Dear colleague,

The best field direction for driving a hole spin by g-tensor modulation follows from how the gate turns the Larmor vector. I give a **wrong attempt** first, then mend it.

Treat the lowest Kramers doublet of a self-assembled SiGe dot as a spin 1/2 with a Zeeman energy linear in the field. The nonzero principal values $g_1,g_2$ follow the gate drive $V\cos\omega t$ instantaneously, with slopes $g_1',g_2'$; the principal axes and the spin basis stay fixed. The field has fixed magnitude $B$ and lies in the plane of axes 1 and 2, at an angle $0\le\theta\le\pi/2$ from axis 1. To first order in $V$, with Pauli matrices $\boldsymbol\sigma$,

$$H=\tfrac12\mu_BB\,\boldsymbol\sigma\cdot(\mathbf u+V\mathbf u'\cos\omega t),$$

$$\mathbf u=(g_1\cos\theta,\;g_2\sin\theta,\;0),\qquad \mathbf u'=(g_1'\cos\theta,\;g_2'\sin\theta,\;0).$$

Take a resonant, weak drive, $\hbar\omega=\mu_BB|\mathbf u|$ and $V|\mathbf u'|\ll|\mathbf u|$, in the rotating-wave approximation. Define the Rabi frequency $f$ by the flip probability $\sin^2(\pi ft)$. A term $A\sigma_\perp\cos\omega t$ perpendicular to $\mathbf u$ has a co-rotating part of amplitude $A/2$, which gives $hf=A$.

**The wrong attempt**

Take the whole modulation of the Larmor vector as the drive:

$$A=\tfrac12\mu_BBV|\mathbf u'|.\qquad\text{(1, wrong)}$$

Then

$$f_{\rm wrong}=\frac{\mu_BBV}{2h}\sqrt{g_1'^2\cos^2\theta+g_2'^2\sin^2\theta}.$$

The radicand is linear in $\sin^2\theta$, so this would have you point the field along the principal axis with the steeper slope.

**The symptom**

At $\theta=0$,

$$H=\tfrac12\mu_BB\,(g_1+Vg_1'\cos\omega t)\,\sigma_1$$

commutes with $\sigma_1$ at all times. A spin prepared in an eigenstate never flips, and the same holds along axis 2. The supposed optimum gives no Rabi oscillation.

**The faulty line**

Equation (1) counts the component of $\mathbf u'$ along $\mathbf u$. That component changes the length of the Larmor vector: it commutes with the static Hamiltonian and merely modulates the splitting. The spin is flipped by the perpendicular component, which changes the direction.

**The mended derivation**

Replace $|\mathbf u'|$ by $|\mathbf u\times\mathbf u'|/|\mathbf u|$. With $D=g_1g_2'-g_2g_1'$,

$$f=\frac{\mu_BBV|D|}{2h}\,\frac{\sin\theta\cos\theta}{\sqrt{g_1^2\cos^2\theta+g_2^2\sin^2\theta}}.$$

This vanishes on both axes, as required. Between them, the inverse square of the angular factor is

$$\frac{g_1^2}{\sin^2\theta}+\frac{g_2^2}{\cos^2\theta}=(|g_1|+|g_2|)^2+(|g_1|\cot\theta-|g_2|\tan\theta)^2.$$

For $D\ne0$, $f$ peaks where the last square vanishes:

$$\boxed{\tan^2\theta_*=\left|\frac{g_1}{g_2}\right|,\qquad f_{\max}=\frac{\mu_BBV\,|g_1g_2'-g_2g_1'|}{2h\,(|g_1|+|g_2|)}}$$

The slopes set the height of the peak but not its position.

**The size of the error**

For a model SiGe dot with axis 1 along the growth direction, assume $g_1=$ 2.4, $g_2=$ 0.6, $g_1'=$ 2 V⁻¹ and $g_2'=$ 0.1 V⁻¹. Take $B=$ 0.3 T and $V=$ 5 mV.

| Field direction | $f_{\rm wrong}$ (MHz) | $f$ (MHz) |
|---|---|---|
| Axis 1 | 21.0 | 0 |
| $\theta_*=$ 63.4° | 9.44 | 3.36 |
| Axis 2 | 1.05 | 0 |

The wrong attempt misses the best direction by 63.4° and promises a peak 6.25 times the true one. Even at $\theta_*$ it is too high by a factor of 2.81.

The true Rabi frequency $f$ vanishes on both axes and has a broad peak at $\theta_*$, whereas $f_{\rm wrong}$ lies above it at every angle and is largest along axis 1, where the spin never flips. Both are plotted against the field angle $\theta$ for the model dot, at fixed $B=$ 0.3 T and $V=$ 5 mV, with the drive kept resonant at each angle.

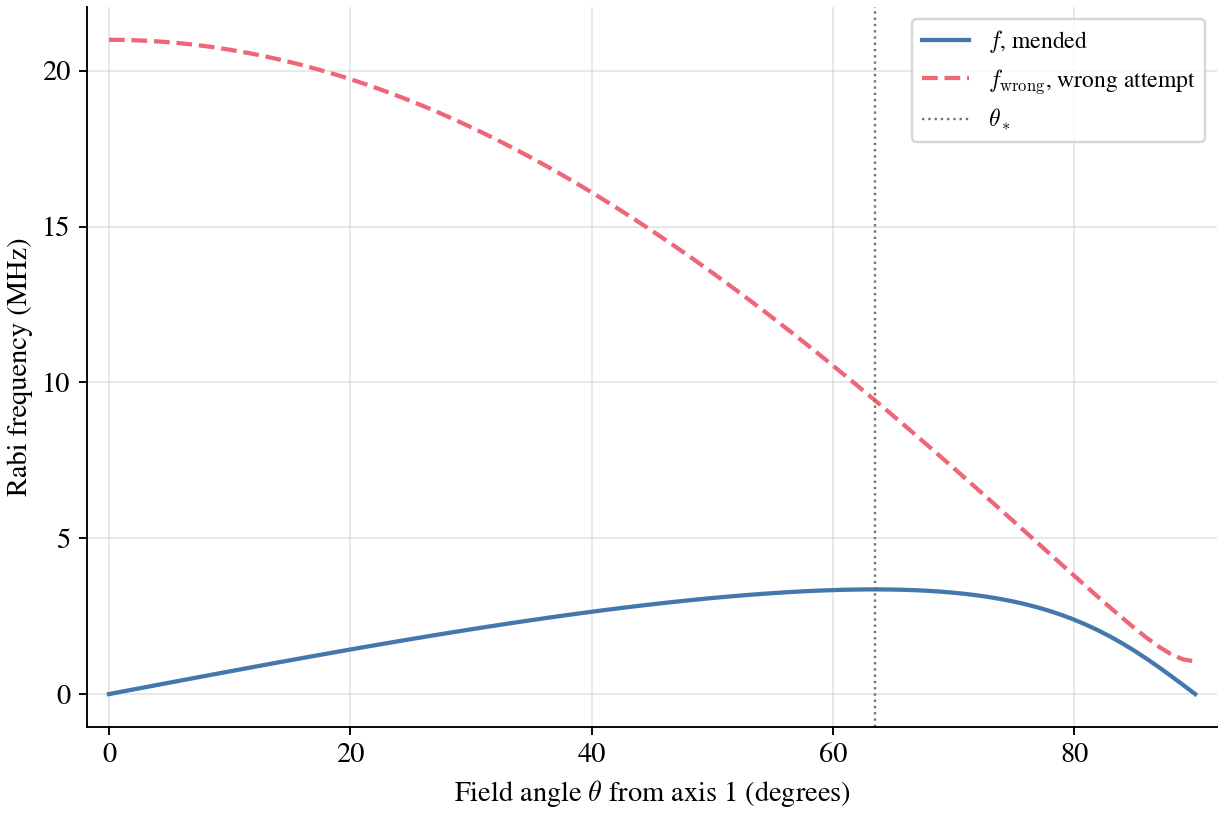

For this model, set the field at $\theta_*$, where $|\mathbf u|=\sqrt{|g_1g_2|}$, and drive at 5.04 GHz to obtain a Rabi frequency of 3.36 MHz.